**Lecturer:** Here is the problem. A model boron nitride film receives a steady flux $J$ = 10¹⁵ cm⁻² s⁻¹ of BN units, and $\mathrm{N_2^+}$ ions of mass $m$ = 28 amu and energy $E$ at normal incidence. The ions add no BN units, and each arriving unit stays unless resputtered. The cubic phase forms when the ions deliver momentum of at least $P$ per arriving unit. Whatever the phase, each molecular ion removes

$$Y=y\left(\sqrt{E}-\sqrt{E_t}\right)$$

units for $E>E_t$, and none otherwise. Assume $P$ = 200 (eV amu)$^{1/2}$, $y$ = 0.05 eV$^{-1/2}$ and $E_t$ = 50 eV.

(a) Which ion current densities give cubic growth at 300 eV?

(b) At what energy does this window close?

(c) What changes for an assumed $y$ = 0.03 eV$^{-1/2}$?

**Student:** Suppose the molecule splits on impact. Shouldn't I use the atomic mass?

**Lecturer:** Two atoms sharing its velocity carry $2\sqrt{2(m/2)(E/2)}=\sqrt{2mE}$, the momentum of the whole ion. So with $r$ ions per arriving unit, the cubic phase needs $r\sqrt{2mE}\ge P$.

**Student:** Then I just turn up the current.

**Lecturer:** The film retains a fraction $f=1-rY$ of the arriving units, and growth needs $f>0$. For $E>E_t$ that bounds $r$ on both sides:

$$r_{\min}=\frac{P}{\sqrt{2mE}}\le r<\frac1Y=r_{\max}.$$

At 300 eV each ion brings 130 (eV amu)$^{1/2}$ and removes 0.512 units, so $r_{\min}$ = 1.54 and $r_{\max}$ = 1.95. The current density is $j=erJ$, with $e$ the elementary charge. The answer to (a) is therefore 0.247 mA/cm² $\le j<$ 0.313 mA/cm².

**Student:** But higher energy lowers $r_{\min}$. Surely that helps?

**Lecturer:** It lowers $r_{\max}$ by a larger factor. The largest fraction that a cubic film can retain is

$$f_{\max}=1-\frac{r_{\min}}{r_{\max}}=1-c+c\sqrt{\frac{E_t}{E}},\qquad c=\frac{Py}{\sqrt{2m}},$$

which falls steadily from 1 at threshold towards $1-c$. The window is open when $f_{\max}>0$, that is, when

$$\sqrt{E_t/E}>1-\frac1c.$$

For $c>1$ both sides are positive, and squaring gives

$$\boxed{E<E_c=\frac{E_t}{(1-1/c)^2}}$$

With our parameters the units cancel in $c$:

$$c=\frac{200\ (\text{eV amu})^{1/2}\times 0.05\ \text{eV}^{-1/2}}{\sqrt{2\times 28\ \text{amu}}}=1.336.$$

The answer to (b), for this model, is

$$E_c=\frac{50\ \text{eV}}{(0.2517)^2}=789\ \text{eV}.$$

**Student:** I could still work at 1000 eV by supplying more BN.

**Lecturer:** Neither bound on $r$ contains $J$. At that energy you need $r\ge$ 0.845 for the cubic phase but $r<$ 0.815 for growth. Raising $J$ multiplies both current limits by the same factor, and they stay in the wrong order.

**Student:** For (c) I get $c$ = 0.802. Your formula then gives closure at 818 eV.

**Lecturer:** That root is an artefact of squaring. For $c\le1$ the right side of the unsquared inequality is negative or zero, so the inequality holds at every finite energy. At your supposed closure $f_{\max}$ is 0.396. With the smaller yield the window never closes: at any energy, choosing $r=r_{\min}$ grows a cubic film that retains more than $1-c$ = 0.198 of the arriving units.

Compare the current density that the cubic phase needs, $er_{\min}J$, with the one at which growth stops, $er_{\max}J$, plotted against energy for both yields at $J$ = 10¹⁵ cm⁻² s⁻¹ and the same $P$, $m$ and $E_t$. For $y$ = 0.05 eV$^{-1/2}$ the window between them narrows and closes where the curves cross, at $E_c$ = 789 eV. For $y$ = 0.03 eV$^{-1/2}$ the growth limit stays above the cubic threshold, so the window remains open.

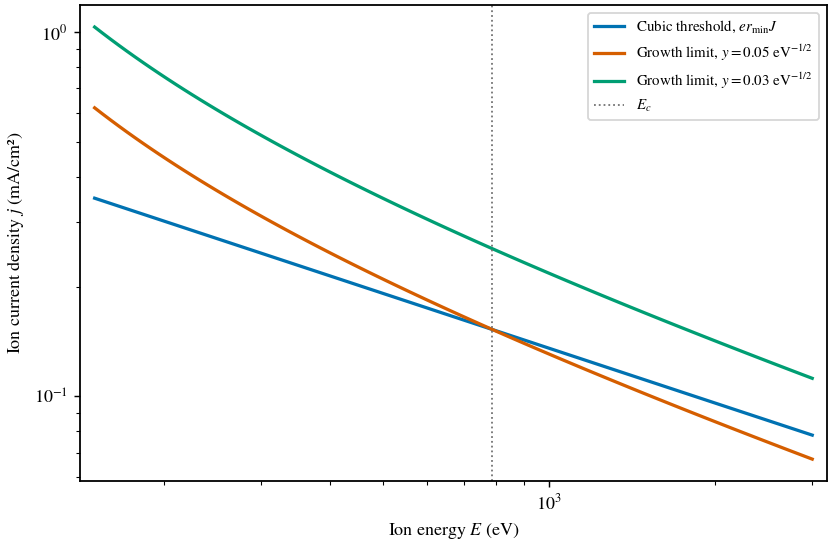

